# Reverse short-channel threshold shift from edge pile-up

Transient enhanced diffusion (TED) is the temporary increase in dopant motion that excess point defects from an implant cause during an anneal. Suppose that defects from the source and drain implants of an n-channel transistor drive channel acceptors towards the gate oxide, so that acceptors pile up near both ends of the channel. We derive the resulting shift of the threshold voltage, averaged over the channel length, and show that it grows as the channel is made shorter. A threshold that rises with decreasing length is called a *reverse short-channel effect*.

At each **Predict** stop, write down your answer before reading the lines that work it out.

## 1. Conventions and premises

The coordinate $y$ runs along the channel from the source end, $y=0$, to the drain end, $y=L$. The coordinate $x$ measures depth into the semiconductor from the oxide interface at $x=0$. Units are SI, and $q>0$ is the elementary charge. The absolute permittivities of semiconductor and oxide are $\varepsilon_s$ and $\varepsilon_{ox}$. An oxide of thickness $t_{ox}$ has the capacitance per unit area $C_{ox}=\varepsilon_{ox}/t_{ox}$.

The electrostatic potential $\psi$ is measured from the neutral body, and its value at the interface is the surface potential $\psi_s$. Angle brackets denote the length average of any quantity $g(y)$:

$$\langle g\rangle=\frac1L\int_0^L g(y)\,dy .$$

**P1. Body.** The body is a non-degenerate p-type semiconductor at temperature $T$. It has a uniform density $N_A$ of ionised acceptors, an equal hole density in its neutral region, and an intrinsic carrier density $n_i<N_A$. Source and body are grounded. With Boltzmann's constant $k_B$, we define

$$\phi_F=\frac{k_BT}{q}\ln\frac{N_A}{n_i}.$$

**P2. Added dopant.** Each end of the channel adds singly ionised acceptors whose number per unit gate area decays exponentially with distance from that end. The two contributions add:

$$\Delta N(y)=N_0\left[e^{-y/\lambda}+e^{-(L-y)/\lambda}\right].\tag{1}$$

The amplitude $N_0>0$ is the sheet density that one end contributes at its own edge. Neither $N_0$ nor the decay length $\lambda$ depends on $L$.

**P3. Position of the added dopant.** The added acceptors form a sheet at a depth $a$ inside the depleted layer. They are supplied from depths that this layer does not reach, so its background density stays $N_A$. "Held near the interface" means the limit $a\to0$, taken from the semiconductor side.

**P4. Electrostatics.** At each $y$ the structure is treated as a one-dimensional capacitor: the term $\partial^2\psi/\partial y^2$ is omitted from Poisson's equation, and the source and drain junctions balance none of the depletion charge. Up to threshold we use the depletion approximation, with no mobile charge for $0<x<W$ and neutral material beyond the depletion width $W$. The oxide and interface carry no charge of their own. The work-function difference between gate and body is a constant $V_{FB}$, the flat-band voltage of the structure without the sheet.

**P5. Threshold.** The local threshold $V_t(y)$ is the gate voltage at which $\psi_s=2\phi_F$ at the position $y$.

By P1 the electron density at the interface is $(n_i^2/N_A)\exp(q\psi_s/k_BT)$, which equals $N_A$ when $\psi_s=2\phi_F$. Thus P5 compares all positions at the same surface electron density, whatever amount of dopant has been added there.

## 2. A transport model that gives the exponential

Premise P2 follows from a simple model of the defects, which also gives $\lambda$ a meaning. Let $u(y,t)$ be the excess density of interstitials, treated as a function of time $t$ and of position on an unbounded line. Assume that they diffuse with a constant diffusivity $D$ and are removed with a constant lifetime $\tau$:

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial y^2}-\frac{u}{\tau}.\tag{2}$$

Assume that the implants leave equal, narrow distributions of strength $Q$ at the two ends, so that $u(y,0)=Q[\delta(y)+\delta(y-L)]$, where $\delta$ is the Dirac delta function. The excess vanishes far away and at late times. Finally, assume that acceptors join the sheet at a rate $\kappa u$ per unit area, with constant $\kappa$, and remain there. An anneal that outlasts the transient then leaves

$$\Delta N(y)=\kappa\,\Theta(y),\qquad \Theta(y)=\int_0^\infty u(y,t)\,dt .$$

> **Predict 1.** The defect cloud spreads and decays, while the dopant records its time integral. What equation does $\Theta$ obey, and what length can you form from its coefficients?

Integrate Eq. (2) over all time. The left side becomes the final value of $u$ minus the initial value, which is $-u(y,0)$. Hence

$$D\frac{d^2\Theta}{dy^2}-\frac{\Theta}{\tau}=-Q\,[\delta(y)+\delta(y-L)].$$

This equation is linear, so the two sources can be treated separately. Take the source at $y=0$. Away from it, $\Theta''=\Theta/(D\tau)$, and the continuous solution that decays in both directions is $Ae^{-|y|/\lambda}$ with

$$\lambda=\sqrt{D\tau}.$$

To find $A$, integrate the equation across a vanishing interval around $y=0$. This shows that $D$ times the jump in slope equals $-Q$. The slope of $Ae^{-|y|/\lambda}$ jumps by $-2A/\lambda$, so $A=Q\lambda/(2D)$.

Add the same solution centred on $y=L$ and multiply by $\kappa$. For $0\le y\le L$ the result is Eq. (1), with $N_0=\kappa Q\lambda/(2D)$. In this model $\lambda$ is the diffusion length of the interstitials, and neither $\lambda$ nor $N_0$ contains $L$, as P2 requires.

> **Predict 2.** Where is $\Delta N$ largest, and is its value there equal to $N_0$?

Taking the factor $e^{-L/2\lambda}$ out of both terms in Eq. (1) gives

$$\Delta N(y)=2N_0\,e^{-L/2\lambda}\cosh\frac{y-L/2}{\lambda}.\tag{3}$$

The hyperbolic cosine is smallest at zero argument and grows symmetrically on either side. The minimum is therefore $2N_0e^{-L/2\lambda}$, at mid-channel. The maximum is $N_0(1+e^{-L/\lambda})$, at either end. It exceeds $N_0$ because the tail from the opposite end contributes as well.

## 3. Electrostatics of one slice

Fix a position $y$, so that $\Delta N$ is a single number. We keep the depth $a$ finite for now, with $0<a<W$, to see how the position of the sheet enters.

> **Predict 3.** An ionised acceptor is negatively charged. Does the sheet raise or lower the gate voltage needed to reach threshold? Does its effect on the oxide field depend on its depth, if $W$ is held fixed?

By P3 and P4 the charge density in the depleted layer is $-q[N_A+\Delta N\,\delta(x-a)]$. Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{q}{\varepsilon_s}\left[N_A+\Delta N\,\delta(x-a)\right].\tag{4}$$

The neutral body has zero potential and zero field, so $\psi(W)=0$ and $\psi'(W)=0$, where the prime now means $d/dx$.

Integrate Eq. (4) from $0$ to $W$. The left side gives $\psi'(W)-\psi'(0)=-\psi'(0)$, which is the field $E_s$ at the interface, counted positive into the semiconductor. Thus

$$\varepsilon_sE_s=q\,(N_AW+\Delta N).$$

The interface carries no charge, so the normal electric displacement is continuous: $\varepsilon_{ox}E_{ox}=\varepsilon_sE_s$. The oxide carries no charge either, so its field $E_{ox}$ is uniform and the voltage across it is $E_{ox}t_{ox}=\varepsilon_sE_s/C_{ox}$. The gate voltage is the sum of the flat-band voltage, the surface potential and this oxide voltage:

$$V_G=V_{FB}+\psi_s+\frac{q\,(N_AW+\Delta N)}{C_{ox}}.\tag{5}$$

At fixed $W$ and $\psi_s$, the sheet requires a more positive gate voltage, by an amount independent of $a$. Threshold, however, fixes $\psi_s$ and leaves $W$ free to adjust. We therefore need a second relation, between $\psi_s$ and $W$.

> **Predict 4.** One integration gave the field in terms of the total charge. What weighting of the charge gives the surface potential? What does a sheet at $a=0$ contribute to it?

Multiply Eq. (4) by $x$ and integrate from $0$ to $W$. Integration by parts turns the left side into

$$\int_0^W x\,\psi''\,dx=\big[x\,\psi'\big]_0^W-\big[\psi\big]_0^W=\psi_s .$$

The first bracket vanishes at the lower limit because $x=0$ and at the upper limit because $\psi'(W)=0$. The second bracket equals $-\psi_s$. On the right side, the uniform background gives $N_AW^2/2$ and the delta function picks out $x=a$:

$$\psi_s=\frac{q}{\varepsilon_s}\left(\frac{N_AW^2}{2}+a\,\Delta N\right).\tag{6}$$

The surface potential is set by the first moment of the charge about the interface. A sheet at the interface has zero moment. It adds to the oxide field without using up any of the potential drop in the semiconductor.

## 4. The local threshold shift

First set $\Delta N=0$ and $\psi_s=2\phi_F$. Equations (6) and (5) give the depletion width and the threshold of the reference transistor without pile-up:

$$W_0=\sqrt{\frac{4\varepsilon_s\phi_F}{qN_A}},\qquad V_{t0}=V_{FB}+2\phi_F+\frac{qN_AW_0}{C_{ox}}.\tag{7}$$

Neither quantity depends on $L$.

> **Predict 5.** Restore the sheet at a finite depth and keep $\psi_s=2\phi_F$. Does the depleted layer widen or narrow? Is the threshold shift larger or smaller than $q\Delta N/C_{ox}$?

The left side of Eq. (6) is the same with and without the sheet. Equating the two right sides gives $N_AW^2/2+a\Delta N=N_AW_0^2/2$, or

$$W^2=W_0^2-\frac{2a\,\Delta N}{N_A}.\tag{8}$$

The layer narrows, and P3 requires that this $W$ still exceed $a$. Define the local shift as $v(y)=V_t(y)-V_{t0}$. Subtracting Eq. (7) from Eq. (5) at threshold removes $V_{FB}$ and $2\phi_F$, leaving

$$v=\frac{q}{C_{ox}}\left[\Delta N-N_A(W_0-W)\right].$$

The first term is the added charge. The second is the background charge that the narrower layer no longer uncovers. To compare them, factor $W_0^2-W^2=(W_0-W)(W_0+W)$ in Eq. (8):

$$N_A(W_0-W)=\frac{2a\,\Delta N}{W_0+W}.$$

Substitution gives

$$v=\frac{q\,\Delta N}{C_{ox}}\left[1-\frac{2a}{W_0+W}\right].\tag{9}$$

Since $0<a<W<W_0$, the bracket lies between $0$ and $1$. The shift is positive, and a buried sheet produces less of it than $q\Delta N/C_{ox}$.

Now take the limit $a\to0$ of P3. Equation (8) gives $W\to W_0$, and the bracket in Eq. (9) tends to $1$. Inserting the profile of Eq. (1), we obtain

$$v(y)=V_0\left[e^{-y/\lambda}+e^{-(L-y)/\lambda}\right],\qquad V_0=\frac{qN_0}{C_{ox}}.\tag{10}$$

The voltage $V_0$ is the shift that one end produces at its own edge. The background doping, the semiconductor permittivity and the temperature have all dropped out, because the depletion charge at threshold is now the same with and without the sheet.

## 5. Averaging over the channel

We define the length-averaged threshold shift as $\Delta V_t=\langle v\rangle$.

> **Predict 6.** How many acceptors, per unit channel width, does one end add between $y=0$ and $y=L$? Do the two ends contribute equally even when their tails overlap?

The source end contributes

$$\int_0^LN_0e^{-y/\lambda}\,dy=N_0\left[-\lambda e^{-y/\lambda}\right]_0^L=N_0\lambda\left(1-e^{-L/\lambda}\right).$$

For the drain end, substitute $\xi=L-y$. Then $dy=-d\xi$ and the limits are exchanged, so the two sign changes cancel:

$$\int_0^LN_0e^{-(L-y)/\lambda}\,dy=\int_0^LN_0e^{-\xi/\lambda}\,d\xi=N_0\lambda\left(1-e^{-L/\lambda}\right).$$

The contributions are equal for any $L$, and by P2 they add whether or not they overlap. Dividing their sum by $L$ gives the mean added sheet density,

$$\langle\Delta N\rangle=\frac{2N_0\lambda}{L}\left(1-e^{-L/\lambda}\right).\tag{11}$$

By Eq. (10) the local shift is $q/C_{ox}$ times the local sheet density. This factor is independent of $y$ and can be taken outside the average. Under P1–P5, with the added charge held at the interface,

$$\boxed{\;\Delta V_t=\frac{2qN_0\lambda}{C_{ox}L}\left[1-e^{-L/\lambda}\right]\;}\tag{12}$$

Each factor can be traced to a step. The $2$ counts the ends. The product $N_0\lambda$ is the number of acceptors per unit width in one complete exponential tail, and the bracket is the fraction of that tail lying inside the channel. Division by $L$ spreads these acceptors over the gate area, and $q/C_{ox}$ converts a number per area into a voltage.

Equation (9) also bounds the effect of a finite depth. Let $W_{\min}$ be the width given by Eq. (8) at the channel ends, where $\Delta N$ is largest, and require $a<W_{\min}$. At every position $W_{\min}\le W\le W_0$, so the local fractional loss $2a/(W_0+W)$ lies between its values at these two widths. The fractional loss $r$ of the averaged shift is the mean of the local losses with the positive weight $\Delta N(y)$, so it obeys the same bounds:

$$\frac{a}{W_0}\le r\le\frac{2a}{W_0+W_{\min}}.\tag{13}$$

A sheet at depth $a$ thus gives the mean shift $(1-r)\Delta V_t$, with $\Delta V_t$ from Eq. (12). The length against which "near the interface" is judged is the depletion width.

## 6. Dependence on channel length

> **Predict 7.** As $L$ decreases, the prefactor in Eq. (12) grows and the bracket shrinks. Which wins? Does the shift diverge as $L\to0$?

Introduce the reduced length $z=L/\lambda$ and write

$$\Delta V_t=2V_0f(z),\qquad f(z)=\frac{1-e^{-z}}{z}=\int_0^1e^{-zs}\,ds .$$

The integral form is the average of one tail, written with $s=y/L$. Differentiating under the integral sign gives

$$f'(z)=-\int_0^1s\,e^{-zs}\,ds<0 .$$

The sign follows because the integrand is positive for $0<s\le1$. Hence $\Delta V_t$ rises steadily as $L$ decreases. Since $V_{t0}$ is independent of $L$, the mean threshold $V_{t0}+\Delta V_t$ rises too: this is the reverse short-channel effect.

The integral form also shows that $0<f(z)<1$ for $z>0$, and that $f\to1$ as $z\to0$. Within the premises the shift is therefore bounded by $2V_0$ and approaches that value for $L\ll\lambda$. In this limit each tail is flat across the channel, and the two together supply the uniform sheet density $2N_0$.

For $L\gg\lambda$ the exponential in Eq. (12) tends to zero, which leaves the long-channel form

$$\Delta V_{\text{long}}=\frac{2qN_0\lambda}{C_{ox}L}.\tag{14}$$

The full result lies below this form by the fraction $e^{-L/\lambda}$ of it. Equation (14) describes a fixed number of added acceptors shared over a growing gate area. It contains $N_0$ and $\lambda$ through their product, so two profiles with the same product have the same long-channel limit.

How short can the channel be before the long-channel form fails? The figure compares Eqs. (12) and (14) as functions of $L$ on logarithmic axes, for the assumed values $\lambda$ = 200 nm and $N_0$ = 2 × 10¹¹ cm⁻² and the 10 nm oxide of Section 8. The curves nearly coincide while $L$ is several times $\lambda$ or more, but they separate as $L$ falls towards $\lambda$: the long-channel form keeps growing as $1/L$, whereas the full shift levels off towards $2V_0$ = 181 mV.

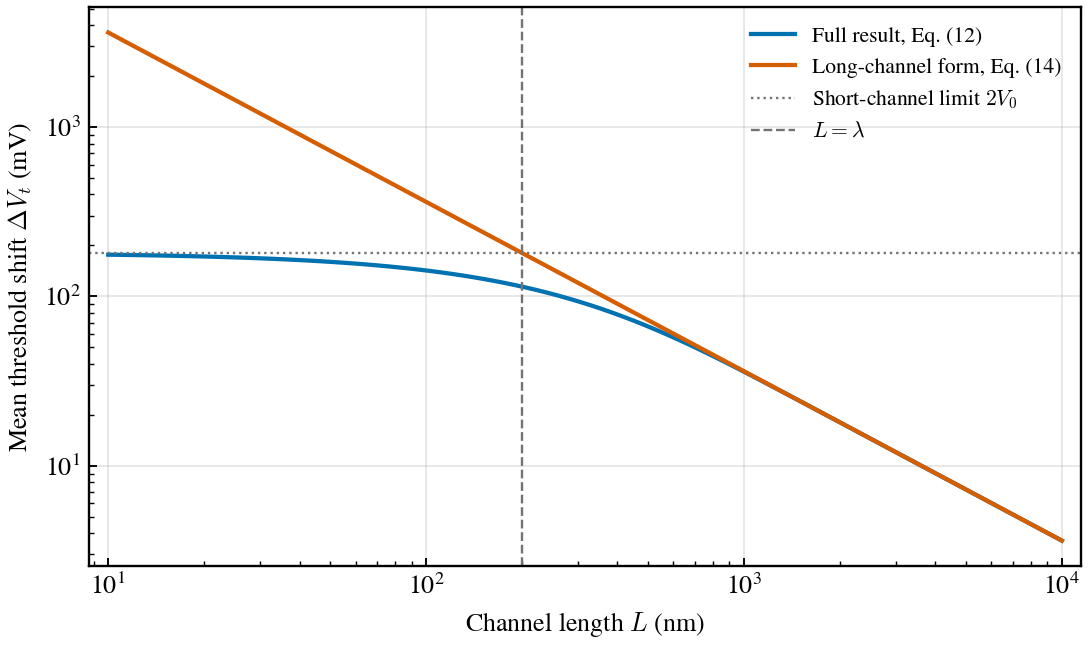

> **Predict 8.** If the channel length is halved at fixed $N_0$ and $\lambda$, does the shift double?

Use the factorisation $1-e^{-z}=(1-e^{-z/2})(1+e^{-z/2})$:

$$\frac{\Delta V_t(L/2)}{\Delta V_t(L)}=\frac{2\,(1-e^{-z/2})}{1-e^{-z}}=\frac{2}{1+e^{-L/2\lambda}}.\tag{15}$$

The ratio lies between $1$ and $2$. It falls short of doubling because the shorter channel contains a smaller part of each tail. The amplitude $N_0$ cancels, so this ratio determines $\lambda$, after which Eq. (12) determines $N_0$.

## 7. What the average means for conduction

So far the length average is a definition. To connect it with the channel resistance we keep $a\to0$ and add one premise.

**P6. Conduction.** The gate voltage exceeds $V_t(y)$ at every position. The surface potential stays at $2\phi_F$, so further gate charge is balanced by an electron sheet with charge of magnitude $C_{ox}[V_G-V_t(y)]$ per unit area. These electrons drift with a uniform mobility $\mu$ in a channel of width $b$, and the drain voltage tends to zero.

> **Predict 9.** The slices of the channel conduct in series. Will the resistance correspond to a threshold above or below the mean threshold?

A slice of length $dy$ has the resistance $dy/\{\mu bC_{ox}[V_G-V_t(y)]\}$. Adding the slices gives

$$R=\frac{L}{\mu bC_{ox}}\left\langle\frac{1}{V_G-V_t(y)}\right\rangle .$$

Define the effective threshold $V_{\text{eff}}$ as the threshold of a uniform channel with the same resistance at the same gate voltage. Also define the mean overdrive $U=V_G-V_{t0}-\Delta V_t$ and the local deviation $\eta(y)=v(y)-\Delta V_t$, whose average is zero. Then $V_G-V_t(y)=U-\eta$, and

$$\frac{1}{V_G-V_{\text{eff}}}=\left\langle\frac{1}{U-\eta}\right\rangle .$$

To evaluate the right side, use the following identity, which is checked by bringing its terms to a common denominator:

$$\frac{1}{U-\eta}=\frac1U+\frac{\eta}{U^2}+\frac{\eta^2}{U^2(U-\eta)}.$$

On averaging, the middle term vanishes. With the abbreviation $S=\langle\eta^2/(U-\eta)\rangle$, the average is $(U+S)/U^2$. Its reciprocal is $V_G-V_{\text{eff}}=U-US/(U+S)$. Inserting the definition of $U$ on the left and solving gives

$$V_{\text{eff}}-V_{t0}=\Delta V_t+\frac{US}{U+S}.\tag{16}$$

By P6, $U-\eta$ is positive everywhere, so $S$ is positive and the effective threshold lies above the mean. The last term is smaller than $S$. Replacing $\eta$ in the denominator of $S$ by its largest value $\eta_{\max}$ then gives

$$0<V_{\text{eff}}-V_{t0}-\Delta V_t<\frac{\sigma^2}{U-\eta_{\max}},\tag{17}$$

where $\sigma^2=\langle\eta^2\rangle$ is the variance of the local threshold. From Eq. (3), $\eta_{\max}=V_0(1+e^{-z})-\Delta V_t$.

To find the variance, square Eq. (10). Each squared exponential has the decay length $\lambda/2$ and averages to $f(2z)$. The cross term is the constant $2e^{-z}$. Subtracting the square of the mean leaves

$$\sigma^2=V_0^2\left[2f(2z)+2e^{-z}-4f(z)^2\right].\tag{18}$$

Neither $\sigma$ nor $\eta_{\max}$ depends on $U$, so the upper bound in Eq. (17) tends to zero as $U$ grows. Under P6, Eq. (12) is therefore the large-overdrive limit of the threshold shift defined by the channel resistance.

## 8. Numerical illustration

Take an n-channel transistor 1 µm long, so that $L$ = 1000 nm, with an oxide of thickness $t_{ox}$ = 10 nm, at $T$ = 300 K. The remaining inputs are assumed round parameters, and the results belong to this model transistor.

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the oxide | 4 |
| Relative permittivity of the semiconductor | 12 |
| Background acceptor density $N_A$ | 10¹⁷ cm⁻³ |
| Intrinsic carrier density $n_i$ | 10¹⁰ cm⁻³ |
| Pile-up amplitude $N_0$ | 2 × 10¹¹ cm⁻² |
| Decay length $\lambda$ | 200 nm |
| Sheet depth $a$, for the depth check | 5 nm |
| Mean overdrive $U$, for the conduction check | 0.5 V |

> **Predict 10.** Use Eq. (14) to estimate the mean shift as a fraction of $V_0$. Will Eq. (12) give more or less than your estimate?

The oxide capacitance is $C_{ox}$ = 3.54 × 10⁻⁷ F/cm², so the voltage scale is $V_0$ = 90.5 mV. By Eq. (10) the local shift falls from 91.1 mV at either end to 14.9 mV at mid-channel.

The reduced length is $z$ = 5, and Eq. (11) gives a mean added sheet density of 7.95 × 10¹⁰ cm⁻². Multiplying by $q/C_{ox}$ gives the result of Eq. (12):

**$\Delta V_t$ = 35.9 mV.**

The long-channel estimate of Eq. (14) is 0.400 times $V_0$, or 36.2 mV. The full result is lower by 0.674 % of that estimate. By Eq. (15), halving the length would multiply the shift by 1.85 and raise it to 66.4 mV.

**Depth check.** Here $\phi_F$ = 0.417 V, and Eq. (7) gives $W_0$ = 105.1 nm. With the sheet at the assumed depth, Eq. (8) gives $W_{\min}$ = 104.2 nm, which exceeds $a$ as P3 requires. Equation (13) places the fractional loss between 4.76 % and 4.78 %. Averaging Eq. (9) numerically gives a shift of 34.2 mV for this buried sheet.

**Conduction check.** With the sheet back at the interface, $\eta_{\max}$ = 55.1 mV, which is below the assumed overdrive as P6 requires. Equation (18) gives $\sigma$ = 21.3 mV, so Eq. (17) limits the excess of the effective threshold over the mean to 1.02 mV. Evaluating $S$ numerically in Eq. (16) gives an excess of 0.950 mV. At this overdrive the resistance of the model channel therefore corresponds to a threshold shift of 36.9 mV, of which the length average, Eq. (12), supplies 35.9 mV.